# The g-factor of the 1S₃/₂ hole in a spherical nanocrystal

Dear colleague,

For the hole in your CdSe spheres I take a model with a cubic-type fourfold band edge, spherical bands and a hard wall at radius $a$. The g-factor of its $1S_{3/2}$ level is

$$g_h=\tfrac45\gamma_1 I_2+\tfrac85\gamma\,(I_1-I_2)+2\kappa\left(1-\tfrac45 I_2\right),$$

$$I_1=\int_0^a r^3R_2\frac{dR_0}{dr}\,dr,\qquad I_2=\int_0^a r^2R_2^2\,dr .$$

Below I derive it twice, evaluate it, and list what each route assumes.

## Conventions

Hole energy is counted positive into the valence band, and the hole has charge $+e$. The field $\mathbf B$ points along $z$. All angular momenta are in units of $\hbar$, $m_0$ is the free-electron mass and $\mu_B=e\hbar/2m_0$. The sign of $g_h$ is fixed by

$$H_Z=-g_h\mu_B\,\mathbf F\cdot\mathbf B,\qquad \mathbf F=\mathbf L+\mathbf J,$$

where $\mathbf J$ is the band-edge spin 3/2 and $\mathbf L$ the envelope angular momentum. With

$$Q_{ij}=\tfrac12(J_iJ_j+J_jJ_i)-\tfrac54\delta_{ij},$$

the Luttinger Hamiltonian in the spherical approximation is

$$H=\frac{\hbar^2}{2m_0}\Big[\gamma_1k^2-2\gamma\sum_{ij}Q_{ij}k_ik_j\Big]-2\kappa\mu_B\mathbf J\cdot\mathbf B+V(r),\qquad \mathbf k=-i\nabla-\frac{e}{\hbar}\mathbf A .$$

Since $Q_{ij}$ is symmetric, the products $k_ik_j$ enter symmetrised. This ordering defines $\kappa$.

Let $\mathbf n=\mathbf r/r$ and $T=\sum Q_{ij}n_in_j=(\mathbf n\cdot\mathbf J)^2-\tfrac54$. The eigenvalues of $T$ are $+1$ for $\mathbf n\cdot\mathbf J=\pm\tfrac32$ and $-1$ for $\pm\tfrac12$, so $T^2=1$. As a function of direction $T$ is a pure $L=2$ harmonic, and it commutes with $\mathbf F$. An even-parity state with $F=3/2$ combines $L=0$ and $L=2$, and can therefore be written

$$\Psi_M=\frac{1}{\sqrt{4\pi}}\,[R_0(r)-R_2(r)\,T]\,\chi_M,\qquad \int_0^a r^2(R_0^2+R_2^2)\,dr=1,$$

with real radial functions and $J_z\chi_M=M\chi_M$. The minus sign is part of the convention: reversing it would reverse the sign of $I_1$.

## First derivation: perturbation theory with operators

Take $\mathbf A=\tfrac12\mathbf B\times\mathbf r$ and keep the terms linear in $B$. The derivatives of $\mathbf A$ form an antisymmetric tensor, which vanishes when contracted with $Q_{ij}$. Hence $H_1=-\mu_BB\,G$ with

$$G=\gamma_1L_z+2\kappa J_z-2\gamma\,O,\qquad O=\sum_{ij}Q_{ij}(\hat{\mathbf z}\times\mathbf r)_i(-i\partial_j).$$

By the Wigner–Eckart theorem $G$ acts as $g_hF_z$ within the fourfold level, so $g_h=\langle G\rangle/M$.

**The terms in $\gamma_1$ and $\kappa$.** The Landé projection for $L=2$, $J=F=\tfrac32$ gives $\langle L_z\rangle=\tfrac45M$ and $\langle J_z\rangle=\tfrac15M$. For $L=0$ the values are $0$ and $M$. Weighting with $I_2$ and $1-I_2$,

$$\langle L_z\rangle=\tfrac45I_2M,\qquad \langle J_z\rangle=\left(1-\tfrac45I_2\right)M .$$

**The S–D part of $O$.** Rotation about $z$ changes $\mathbf n$ at the rate $\hat{\mathbf z}\times\mathbf n$, so

$$[L_z,T]=-2i\sum Q_{ij}(\hat{\mathbf z}\times\mathbf n)_in_j .$$

Acting on the S part, $-i\partial_j$ gives $-iR_0'n_j$, and therefore

$$O\,R_0\chi_M=\tfrac12rR_0'\,L_zT\chi_M .$$

This has no overlap with the S part, because it is pure $L=2$. Its overlap with the D part $-R_2T\chi_M$ is $-\tfrac12I_1\cdot\tfrac45M$. Since $O$ is Hermitian for functions that vanish at the wall, the two cross terms together give $-\tfrac45I_1M$.

**The D–D part of $O$.** Differentiating $R_2T$ gives

$$\partial_j(R_2T)=R_2'n_jT+\frac{2R_2}{r}\Big(\sum_kQ_{kj}n_k-n_jT\Big).$$

The terms with $n_jT$ lead to $T[L_z,T]T$. Because $T^2=1$ this equals $-[L_z,T]$, whose average over directions is zero. For the remaining term, multiplying out the spin matrices gives

$$\sum_jQ_{ij}Q_{kj}=\tfrac52\delta_{ik}+\tfrac{3i}{2}\sum_l\varepsilon_{ikl}J_l .$$

The $\delta_{ik}$ part drops because $(\hat{\mathbf z}\times\mathbf n)\cdot\mathbf n=0$. With $(\hat{\mathbf z}\times\mathbf n)\times\mathbf n=n_z\mathbf n-\hat{\mathbf z}$ there remains, bars denoting the average over directions,

$$\langle O\rangle_{DD}=3I_2\,\big\langle\overline{T\,(n_z\,\mathbf n\cdot\mathbf J-J_z)}\big\rangle=3I_2\,\big\langle\overline{n_z\,T\,\mathbf n\cdot\mathbf J}\big\rangle ,$$

since $\overline T=0$. Now $T\,\mathbf n\cdot\mathbf J=(\mathbf n\cdot\mathbf J)^3-\tfrac54\mathbf n\cdot\mathbf J$. The averages of two and four components of $\mathbf n$, together with $\sum_iJ_iJ_zJ_i=(J^2-1)J_z$ and $J^2=\tfrac{15}4$, give

$$\overline{n_z\,T\,\mathbf n\cdot\mathbf J}=\Big[\tfrac1{15}\left(\tfrac{15}2+\tfrac{11}4\right)-\tfrac5{12}\Big]J_z=\tfrac4{15}J_z .$$

Thus $\langle O\rangle_{DD}=\tfrac45I_2M$, and in total $\langle O\rangle=\tfrac45(I_2-I_1)M$. Inserting the three expectation values into $G$ gives the stated formula.

## Second derivation: the circulating current of one state

Now leave the vector potential out and compute the magnetic moment of the zero-field state with $M=\tfrac32$. To first order its energy shift is $-m_zB$, so $g_h=m_z/(\tfrac32\mu_B)$.

The zero-field Schrödinger equation gives a continuity equation for $\Psi^\dagger\Psi$ with the particle current

$$j_i=\frac{\hbar}{m_0}\,\mathrm{Im}\,\Psi^\dagger\Big(\gamma_1\partial_i-2\gamma\sum_jQ_{ij}\partial_j\Big)\Psi .$$

Continuity leaves a divergence-free part of the current open. I identify that part with the intrinsic moment $2\kappa\mu_B\mathbf J$ of the band-edge states. Then

$$m_z=\frac e2\int r\sin\theta\,j_\varphi\,d^3r+2\kappa\mu_B\langle J_z\rangle .$$

Write $s=\sin\theta$, $c=\cos\theta$. In the basis $M=\tfrac32,\tfrac12,-\tfrac12,-\tfrac32$ with standard phases, $\sqrt{4\pi}\,\Psi=(u_1,\,u_2e^{i\varphi},\,u_3e^{2i\varphi},\,0)$, where

$$u_1=R_0-\left(1-\tfrac32s^2\right)R_2,\qquad u_2=-\sqrt3\,cs\,R_2,\qquad u_3=-\tfrac{\sqrt3}2s^2R_2 .$$

**The current from $\gamma_1$.** The phases give

$$N=u_2^2+2u_3^2=\tfrac32s^2(1+c^2)R_2^2 .$$

Its average over directions is $\tfrac65R_2^2$, so this current contributes $\tfrac65\gamma_1I_2\mu_B$ to $m_z$.

**The current from $\gamma$.** The contribution to $m_z$ is $-2\gamma\mu_B\int r^2\overline K\,dr$ with

$$K=4\pi\,rs\,\mathrm{Im}\,\Psi^\dagger\sum_jQ_{\varphi j}\partial_j\Psi .$$

$K$ does not depend on $\varphi$, because $\Psi$ is an eigenstate of $F_z$. At $\varphi=0$ the azimuthal direction is $y$, and

$$\sum_jQ_{\varphi j}\partial_j=(sQ_{xy}+cQ_{yz})\partial_r+(cQ_{xy}-sQ_{yz})\frac{\partial_\theta}{r}+Q_{yy}\frac{\partial_\varphi}{rs}.$$

For $u=(u_1,u_2,u_3,0)$ and a real column $v$ whose fourth entry is zero, the matrices give

$$\mathrm{Im}\,u^{\mathsf T}Q_{xy}v=\tfrac{\sqrt3}2(u_3v_1-u_1v_3),\qquad \mathrm{Im}\,u^{\mathsf T}Q_{yz}v=\tfrac{\sqrt3}2(u_2v_1-u_1v_2).$$

The term with $Q_{yy}$ gives $\tfrac12u_2^2+u_3^2-\sqrt3\,u_1u_3$. The three directions of differentiation therefore contribute

- radial: $-\tfrac34rs^2(1+c^2)(R_2R_0'-R_0R_2')$
- polar: $\tfrac94s^4c^2R_2^2+\tfrac32s^4u_1R_2$
- azimuthal: $\left(\tfrac32c^2s^2+\tfrac34s^4\right)R_2^2+\tfrac32s^2u_1R_2$

Inserting $u_1$ and adding,

$$K=-\tfrac34rs^2(1+c^2)(R_2R_0'-R_0R_2')+\tfrac32s^2(1+s^2)R_0R_2+\tfrac94s^4R_2^2 .$$

With $\overline{s^2}=\tfrac23$, $\overline{s^4}=\tfrac8{15}$ and $\overline{s^2c^2}=\tfrac2{15}$,

$$\overline K=-\tfrac35r(R_2R_0'-R_0R_2')+\tfrac95R_0R_2+\tfrac65R_2^2 .$$

Integration by parts, with both radial functions zero at the wall, gives

$$\int_0^ar^3(R_2R_0'-R_0R_2')\,dr=2I_1+3\int_0^ar^2R_0R_2\,dr .$$

The overlap integrals cancel, and $\int r^2\overline K\,dr=\tfrac65(I_2-I_1)$.

**The intrinsic moment.** Averaging $\tfrac32u_1^2+\tfrac12u_2^2-\tfrac12u_3^2$ over directions gives $\tfrac32R_0^2+\tfrac3{10}R_2^2$. Hence $\langle J_z\rangle=\tfrac32\left(1-\tfrac45I_2\right)$.

Adding the three parts,

$$\frac{m_z}{\mu_B}=\tfrac65\gamma_1I_2+\tfrac{12}5\gamma(I_1-I_2)+3\kappa\left(1-\tfrac45I_2\right).$$

Division by $\tfrac32$ gives the same $g_h$.

## The hard-wall sphere

A plane wave with $T_{\mathbf k}=(\mathbf k\cdot\mathbf J)^2/k^2-\tfrac54=\pm1$ has energy $\hbar^2k^2(\gamma_1\mp2\gamma)/2m_0$. For $0<2\gamma<\gamma_1$ the upper sign is the heavy hole, and the light-to-heavy mass ratio is

$$\beta=\frac{\gamma_1-2\gamma}{\gamma_1+2\gamma}.$$

Averaging $e^{i\mathbf k\cdot\mathbf r}(1\pm T_{\mathbf k})\chi_M$ over the directions of $\mathbf k$ gives $[j_0(kr)\mp j_2(kr)T]\chi_M$. So a heavy wave has $(R_0,R_2)=(j_0,j_2)$ and a light wave $(j_0,-j_2)$. At equal energy the light wavenumber is $\sqrt\beta\,k$. With $\phi=ka$ and a normalisation constant $C$, the combination with $R_0(a)=0$ is

$$R_0=C\,[j_0(\phi r/a)-\eta\,j_0(\sqrt\beta\phi r/a)],\qquad R_2=C\,[j_2(\phi r/a)+\eta\,j_2(\sqrt\beta\phi r/a)],$$

$$\eta=\frac{j_0(\phi)}{j_0(\sqrt\beta\phi)} .$$

The condition $R_2(a)=0$ then reads

$$j_0(\phi)\,j_2(\sqrt\beta\phi)+j_2(\phi)\,j_0(\sqrt\beta\phi)=0,$$

and $1S_{3/2}$ belongs to the smallest positive root.

**Radius.** Set $r=ax$. Normalisation makes $C^2$ proportional to $a^{-3}$, which cancels the factor $a^3$ in both integrals. So $I_1$ and $I_2$ depend on $\beta$ and not on $a$. A different potential shape changes $R_0$ and $R_2$, and enters $g_h$ through these two integrals.

**Equal masses.** As $\beta\to1$, the smallest root tends to $\pi$. The boundary condition also gives $\eta=-j_2(\phi)/j_2(\sqrt\beta\phi)\to-1$. Then $R_2\to0$, both integrals vanish, and $g_h\to2\kappa$.

**Numbers.** I use the assumed parameters $\gamma_1=$ 2.0, $\gamma=$ 0.6 and $\kappa=$ −0.4, so the values belong to the model and are not measured properties of CdSe. They give $\beta=$ 0.250. The other two rows of the table keep $\gamma_1$ and $\kappa$ and set $\gamma=\tfrac12\gamma_1(1-\beta)/(1+\beta)$.

| $\beta$ | $\phi$ | $I_1$ | $I_2$ | $g_h$ |
|---|---|---|---|---|
| 0.250 | 4.75 | −0.546 | 0.0723 | −1.23 |
| 0.5 | 3.82 | −0.173 | 0.00679 | −0.881 |
| 0.99 | 3.15 | −0.00215 | 1.03 × 10⁻⁶ | −0.800 |

In the first row the terms in $\gamma_1$, $\gamma$ and $\kappa$ contribute 0.116, −0.594 and −0.754. The term in $\gamma$ is negative because $I_1$ is negative, and it carries $g_h$ below $2\kappa=$ −0.800. In a field of 5 T, neighbouring sublevels are 0.356 meV apart. With $g_h<0$ in the present sign convention, $M=-\tfrac32$ has the lowest hole energy.

The equal-mass limit, $g_h\to2\kappa$ as $\beta\to1$, is illustrated by plotting $g_h$ against $\beta$, with $\gamma_1=$ 2.0 and $\kappa=$ −0.4 held fixed and $\gamma$ following from $\beta$ as in the table. The curve meets the line $2\kappa$ at the equal-mass end and falls further below it as the light hole becomes lighter relative to the heavy one.

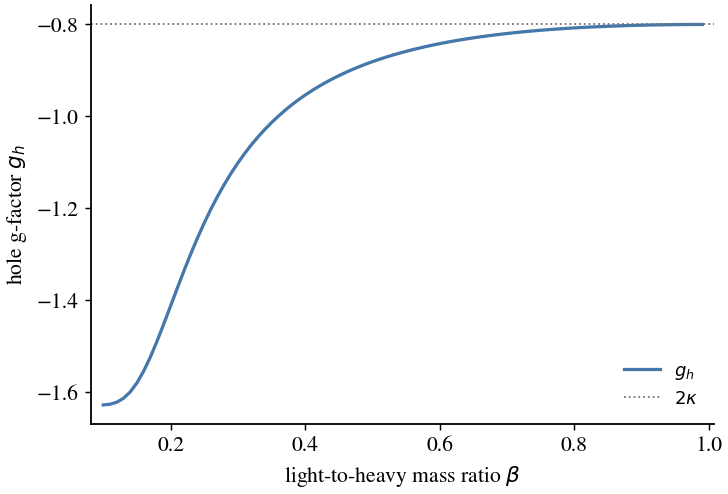

## What each route assumes

Both routes assume

- an isolated fourfold level, treated to first order in $B$
- spherical bands built from the spin-3/2 band edge alone, with no crystal-axis splitting
- position-independent $\gamma_1$, $\gamma$ and $\kappa$, and a spherical potential
- an envelope that vanishes at the wall.

**The first route** further assumes the coupling $\mathbf k=-i\nabla-e\mathbf A/\hbar$ with symmetrised products, which fixes the meaning of $\kappa$. It uses the Landé projection and treats all four sublevels together. The vanishing envelope enters through the Hermiticity of $O$.

**The second route** needs no vector potential and no Landé projection. In their place it assumes that the part of the current left open by continuity is the intrinsic moment $2\kappa\mu_B\mathbf J$. It treats the sublevel $M=\tfrac32$, and rotational symmetry extends the result to the other three. The vanishing envelope enters through the integration by parts.